Inverse-square-root flux singularity at a mask edge

1. Premises and conventions

Germanium fills the half-space y > 0, with y the depth below a flat surface. A straight dielectric edge runs along z at x = y = 0. The surface x > 0 is the open window and the surface x < 0 is covered by the dielectric. Nothing depends on z. The premises are:

(a) Arsenic moves by Fickian diffusion with a constant diffusivity D, without sources, sinks or drift.
(b) The germanium holds no arsenic at t = 0.
(c) For t > 0 the vapour holds the concentration at the window at the constant value Cs.
(d) No arsenic crosses the dielectric-covered surface.
(e) For t > 0 the concentration c(x, y, t) is bounded and is continuous up to the surface, the edge included.

Hence

∂c/∂t = D(∂²c/∂x² + ∂²c/∂y²),
c = Cs at y = 0, x > 0,
∂c/∂y = 0 at y = 0, x < 0.

The inward flux through the window is J(x, t) = −D ∂c/∂y at y = 0, counted positive into the germanium.

2. Transformed problem

Let a tilde denote the Laplace transform, ∫₀^∞ e^(−st) (…) dt, with s > 0. Write c̃ = (Cs/s) u and k = √(s/D). Since c vanishes at t = 0, the transform gives

∂²u/∂x² + ∂²u/∂y² = k²u,   (1)

with u = 1 on the window and ∂u/∂y = 0 on the mask.

A bounded, continuous solution is unique. Let w be the difference of two solutions and extend it evenly to y < 0, so that mask points become interior points. Take B = cosh(kx/2) + cosh(ky/2), which satisfies ∇²B = k²B/4. For any δ > 0, w − δB is negative on the window and tends to −∞ at infinity. If it were positive anywhere, it would have a positive interior maximum. There, however, ∇²(w − δB) = k²w − δk²B/4 ≥ k²(w − δB) > 0, which contradicts a maximum. Thus w ≤ δB. The same holds for −w, and δ → 0 gives w = 0.

3. Solution in parabolic coordinates

With r = √(x² + y²), define

p = √(r + y), q = x/p.

Then x = pq, y = (p² − q²)/2 and r = (p² + q²)/2. The window is q = p = √x, and the mask is q = −p = −√|x|. In these coordinates equation (1) becomes

∂²u/∂p² + ∂²u/∂q² = k²(p² + q²)u.   (2)

The required solution is

u = ½[e^(−ky)(1 + erf(√k q)) + e^(ky) erfc(√k p)].   (3)

To verify it, write the first term in the bracket as P(p)Q(q), with P = e^(−kp²/2) and Q = e^(kq²/2)(1 + erf(√k q)). Differentiation gives

P″ = (k²p² − k)P,
Q′ = kqQ + 2√(k/π) e^(−kq²/2),
Q″ = (k²q² + k)Q.

The terms ∓k cancel in the sum, so PQ satisfies (2). The second term is e^(kp²/2) erfc(√k p) times e^(−kq²/2), and the same differentiation shows that it satisfies (2) too.

On the window y = 0 and p = q, so u = ½[1 + erf(√k p) + erfc(√k p)] = 1. At the edge u also tends to 1. The first term in the bracket is at most 2. The second is at most e^(ky − kp²) = e^(−kr), because erfc(v) ≤ e^(−v²) for v ≥ 0. Hence u is bounded.

For the surface derivatives, p² = r + y and q² = r − y give, at y = 0, ∂p/∂y = 1/(2p) and ∂q/∂y = −1/(2q). On the mask both equal 1/(2√|x|). The two Gaussian terms in ∂u/∂y then cancel, and so do the two terms proportional to k, because 1 + erf(−v) = erfc(v). Thus ∂u/∂y = 0 there, and (3) is the unique solution.

On the window ∂p/∂y = 1/(2√x) and ∂q/∂y = −1/(2√x). The Gaussian terms now add:

g(k, x) ≡ −∂u/∂y = k erf(√(kx)) + √(k/(πx)) e^(−kx).   (4)

The transformed flux is J̃ = D Cs g/s.

4. Return to time

Set ζ = kx. Factoring (4) and expanding both functions gives

g = √(k/(πx)) [√(πζ) erf(√ζ) + e^(−ζ)] = √(k/(πx)) Σ aₙζⁿ,
aₙ = (−1)ⁿ⁺¹/[n!(2n − 1)], n = 0, 1, 2, …

For n ≥ 1 the coefficient is the sum of 2(−1)ⁿ⁻¹/[(n − 1)!(2n − 1)] from the error function and (−1)ⁿ/n! from the exponential. For n = 0 it is a₀ = 1.

The inversion integral is taken along two rays arg s = ±φ, with π/2 < φ < π, joined by an arc around the origin. This deformation is allowed: between the rays and the original vertical line |arg √(kx)| < π/4, so erf(√(kx)) and e^(−kx) are bounded and g/s tends to zero as |s| → ∞. Since |aₙ| ≤ 1/n!, the series is bounded in magnitude by e^(|k|x). That growth is exponential in √|s|, whereas |e^(st)| decays exponentially in |s| along the rays. The series may therefore be inverted term by term.

Each term contains s⁻¹k^(n+1/2) = D^(−1/4−n/2) s^(−(3/4−n/2)). Hankel's integral for 1/Γ inverts s^(−β) to t^(β−1)/Γ(β). With ξ = x/√(Dt),

J(x, t) = D Cs/[√(πx) (Dt)^(1/4)] × Σ aₙξⁿ/Γ(3/4 − n/2).   (5)

The n = 0 term gives the edge law:

J(x, t) = D Cs/[Γ(3/4) √(πx) (Dt)^(1/4)] × [1 + (Γ(3/4)/Γ(1/4)) ξ + O(ξ²)].   (6)

At fixed t > 0 the flux therefore diverges as x^(−1/2) when x → 0⁺.

5. Finite uptake

Integrating (5) over a strip 0 < x < b gives the inflow per unit edge length,

∫₀ᵇ J dx = 2D Cs √b/[Γ(3/4) √π (Dt)^(1/4)] × [1 + O(b/√(Dt))],

which is finite and vanishes as b → 0.

The accumulated uptake is found by comparison with a surface that is open everywhere. Its concentration is c₁ = Cs erfc(y/(2√(Dt))) and its flux is J₁ = Cs√(D/(πt)), with transform D Cs k/s. The difference c₁ − c vanishes initially and on the window, while on the mask its y-derivative is that of c₁, which is negative. The maximum principle gives c₁ ≥ c. Since c₁ = c on the window, J ≥ J₁ there.

This sign allows the x and t integrations to be exchanged. With ζ = kx,

∫₀^∞ (g − k) dx = ∫₀^∞ [e^(−ζ)/√(πζ) − erfc(√ζ)] dζ = 1 − ½ = ½.

The transform of the excess inflow is thus D Cs/(2s). By (5), J − J₁ equals D Cs/√(Dt) times a function of ξ, so its integral over x does not depend on t. Therefore

∫₀^∞ (J − J₁) dx = D Cs/2.   (7)

The excess uptake per unit edge length up to time t is D Cs t/2. The open surface takes up 2Cs√(Dt/π) per unit area in that time, so any strip of finite width has a finite accumulated uptake. Dividing the two expressions shows that the edge adds as much arsenic as an extra window width

Δ = √(πDt)/4.   (8)

6. Numerical illustration

Consider a model of arsenic vapour doping of germanium beside a dielectric edge, with an assumed diffusivity D = 10⁻¹³ cm²/s and an assumed surface concentration Cs = 10¹⁹ cm⁻³. The exposure lasts 1800 s, and the flux is evaluated 5 nm inside the window.

The diffusion length is √(Dt) = 134 nm, so ξ = 0.0373. The leading term of (6) gives

J = 1.78 × 10¹¹ cm⁻² s⁻¹.

The full series (5) gives 1.80 × 10¹¹ cm⁻² s⁻¹, which exceeds the leading term by 1.27 percent. The flux into a surface open everywhere is J₁ = 4.21 × 10¹⁰ cm⁻² s⁻¹, so the full flux at this point is 4.28 times as large.

The plot below shows the flux against the distance x from the edge at t = 1800 s, with D = 10⁻¹³ cm²/s and Cs = 10¹⁹ cm⁻³ held fixed. Close to the edge the full series follows the x^(−1/2) line of the leading term. Farther into the window it levels off at the open-surface flux J₁, while the leading term falls below J₁.

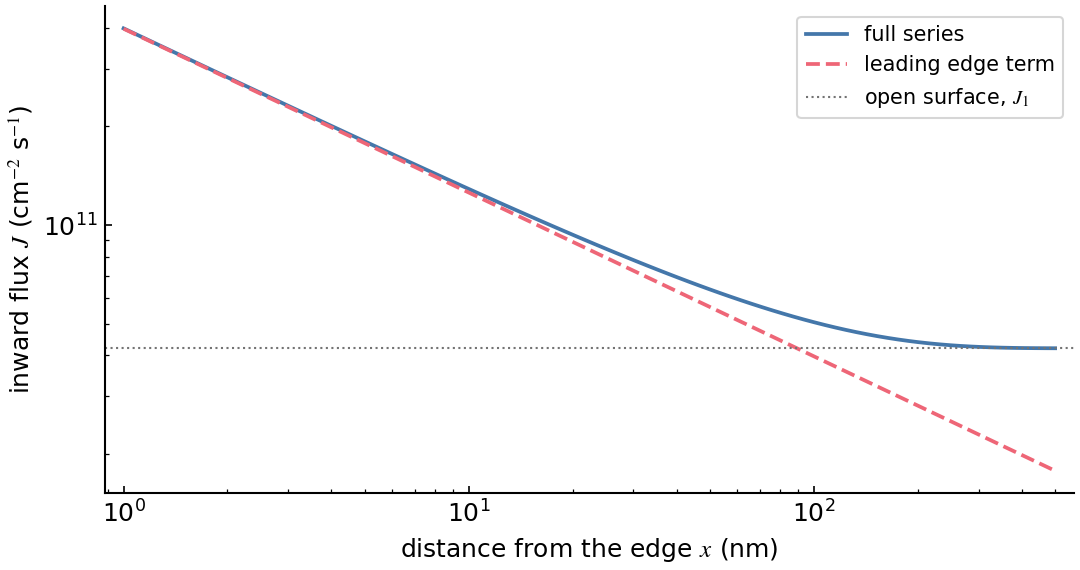

The accumulated excess is D Cs t/2 = 9.00 × 10⁸ arsenic atoms per centimetre of edge, equivalent to an extra window width Δ = 59.4 nm. These values belong to the model with the assumed D and Cs: the local flux grows without bound towards the edge, while the excess uptake stays finite.